**Freeze-out error of an adiabatically clocked nanomagnet**

A nanomagnet bit can be written by erasing it with a hard-axis clock field and then lowering that field while a small easy-axis bias selects the final state. Thermal hopping lets the bit follow the bias until the growing barrier stops the hopping. The populations present at that moment set the write error, which is derived here.

**1. Premises and conventions**

- The island is a macrospin of fixed moment m, volume V and uniaxial anisotropy constant K. Its direction is the unit vector (mx, my, mz), with z the easy axis.
- The clock field H points along +x. The constant bias field Hb points along +z, so mz > 0 is the intended state.
- Fields are measured in units of the anisotropy field H_K, defined by μ0 m H_K = 2KV. Thus h = H/H_K and b = Hb/H_K.
- The bias is small: both wells exist at freezing, and terms of order b² in the energy are dropped.
- Hopping out of a well over a barrier E_b has the rate f0 exp(−E_b/kT). The attempt rate f0 is constant and equal for both wells.
- The clock falls linearly, h = 1 − t/T_r, from t = 0 to t = T_r.

**2. Wells and barrier**

Apart from a constant, the energy is

E/(KV) = 1 − mz² − 2h mx − 2b mz.

At fixed mz and h > 0, the energy is lowest when mx is as large as possible, which means my = 0 and mx = s with s = √(1 − mz²). Along this valley, without bias,

E/(KV) = s² − 2hs = (s − h)² − h².

For 0 < h < 1 the minima therefore lie at s = h, that is, at mz = ±√(1 − h²), with energy −h² KV. Every path between them crosses mz = 0. The lowest energy there is reached at s = 1 and equals (1 − 2h) KV. The barrier is the difference:

E_b = KV[(1 − 2h) + h²] = KV(1 − h)².

Now add the bias. The energy is stationary at each minimum and at the pass, so to first order in b their energies change by the bias term evaluated at the unshifted positions. That term is zero at the pass and ∓2b KV √(1 − h²) at the minima. Since 2b KV = μ0 m Hb, define

a(h) = a0 √(1 − h²), with a0 = μ0 m Hb/kT.

The intended well is lowered by a kT and the wrong well is raised by a kT. They are separated by 2a kT.

**3. Rate equation**

Let p be the probability of the wrong well, and let Δ = KV/kT. The two hopping rates are

- wrong to intended: f0 exp[−Δ(1 − h)² + a],
- intended to wrong: f0 exp[−Δ(1 − h)² − a].

The gain of p is the second rate times (1 − p), and its loss is the first rate times p. Collecting terms gives

dp/dt = −Γ(p − q),

Γ = 2 f0 cosh(a) exp[−Δ(1 − h)²],

q = e^(−a)/(e^a + e^(−a)) = 1/(1 + e^(2a)).

Here Γ is the total relaxation rate, and q is the equilibrium error at the present clock field.

**4. Where the population freezes**

Define U(t) as the integral of Γ from t to T_r. It is the expected amount of relaxation still to come. Multiplying the rate equation by exp(−U) and using dU/dt = −Γ gives

d(p e^(−U))/dt = q Γ e^(−U).

Integrate from a starting time t_i to T_r, where U = 0:

p(T_r) = p(t_i) e^(−U(t_i)) + ∫ q Γ e^(−U) dt.

If U(t_i) ≫ 1, the initial state is forgotten. Since Γ dt = −dU, the final error is then an average of q with weight e^(−U) dU:

p(T_r) = ∫ q e^(−U) dU, with U running from 0 to U(t_i).

This weight is concentrated at U of order 1. To locate that point, define the local ramp time scale τ as the time in which Γ falls by a factor e:

1/τ = −d(ln Γ)/dt.

With dh/dt = −1/T_r, differentiating ln Γ gives

1/τ = (1/T_r)[2Δ(1 − h) − a0 h tanh(a)/√(1 − h²)].

Suppose that τ is nearly constant across the freezing interval and that the ramp continues for many τ afterwards. Then Γ decays exponentially, and its remaining integral is U = Γτ. Suppose also that q changes little during one τ. Then q can be taken out of the average at U = 1, which is the freezing condition

Γτ = 1.

**5. Result**

Insert Γ into this condition and take the logarithm:

Δ(1 − h_f)² = ln(f_r τ), with f_r = 2 f0 cosh a(h_f).

The root with h_f < 1 gives the freezing field and the error:

**h_f = 1 − √[kT ln(f_r τ)/(KV)]**

**p ≈ 1/{1 + exp[2 μ0 m Hb √(1 − h_f²)/kT]}**

The relaxation frequency f_r counts hops in both directions and includes the factor cosh a by which the bias raises the sum of the two rates. For a ≪ 1 it reduces to 2f0. Because τ and f_r are evaluated at h_f, the first equation is solved self-consistently. A freezing point inside the ramp requires 0 < ln(f_r τ) < Δ.

A design limit follows. Since √(1 − h²) ≤ 1, q is never below 1/(1 + e^(2a0)). The final error is an average of q once the initial state is forgotten, so slowing the clock cannot take it below this floor. Lowering the floor requires a larger μ0 m Hb/kT.

**6. Numerical illustration: a low-barrier island with a field clock**

Consider a model island with KV = 20 kT at 300 K and a magnetic clock field along the hard axis that falls linearly from H_K to zero in 1 µs. The assumed parameters are an attempt rate f0 = 10⁹ s⁻¹, a moment m = 10⁻¹⁷ A m² and a bias μ0Hb = 0.8 mT. The results belong to this model.

**Step 1: scale the fields.** The anisotropy field is μ0H_K = 2KV/m = 16.6 mT, so b = 0.0483. The bias parameter is a0 = 1.93.

**Step 2: find the freezing point.** Solving Γτ = 1 numerically, with τ and f_r evaluated at the same field, gives:

- freezing field: h_f = 0.469
- local ramp time scale: τ = 49.3 ns
- relaxation frequency: f_r = 5.69 × 10⁹ s⁻¹
- barrier without bias at freezing: ln(f_r τ) = 5.64, in units of kT

**Step 3: evaluate the error.** At this field a = 1.71, so the wells are separated by 3.41 kT. The freeze-out formula gives

p ≈ 3.19 %.

**Step 4: check the approximations.** The first-order barrier out of the wrong well is 3.93 kT at h_f. Locating the minimum and the pass numerically in the full biased energy gives 4.03 kT.

The rate equation can also be integrated without the freezing approximation. Start where the barrier without bias is 2 kT. The initial population then enters the final error with the factor 3 × 10⁻¹⁹, and the integral over the rest of the ramp gives p = 3.11 %. The freeze-out formula agrees with this value to within a tenth of it. The floor for the same bias is 2.06 %, which is the limit that a slower ramp cannot pass.

How much does a slower clock reduce the write error? The freeze-out formula is plotted against the ramp time T_r, with KV = 20 kT, T = 300 K, f0 = 10⁹ s⁻¹, m = 10⁻¹⁷ A m² and μ0Hb = 0.8 mT held fixed. The error falls as the ramp is lengthened, but the curve flattens on the logarithmic time axis and stays above the floor.

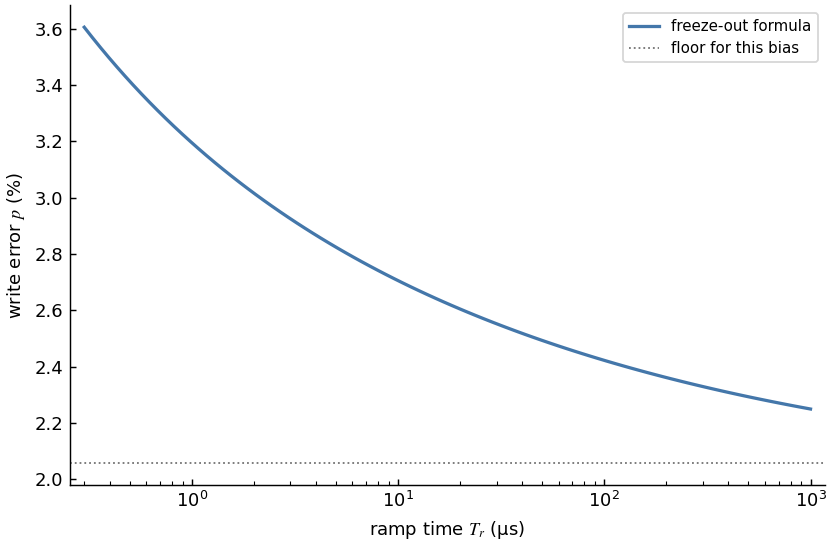

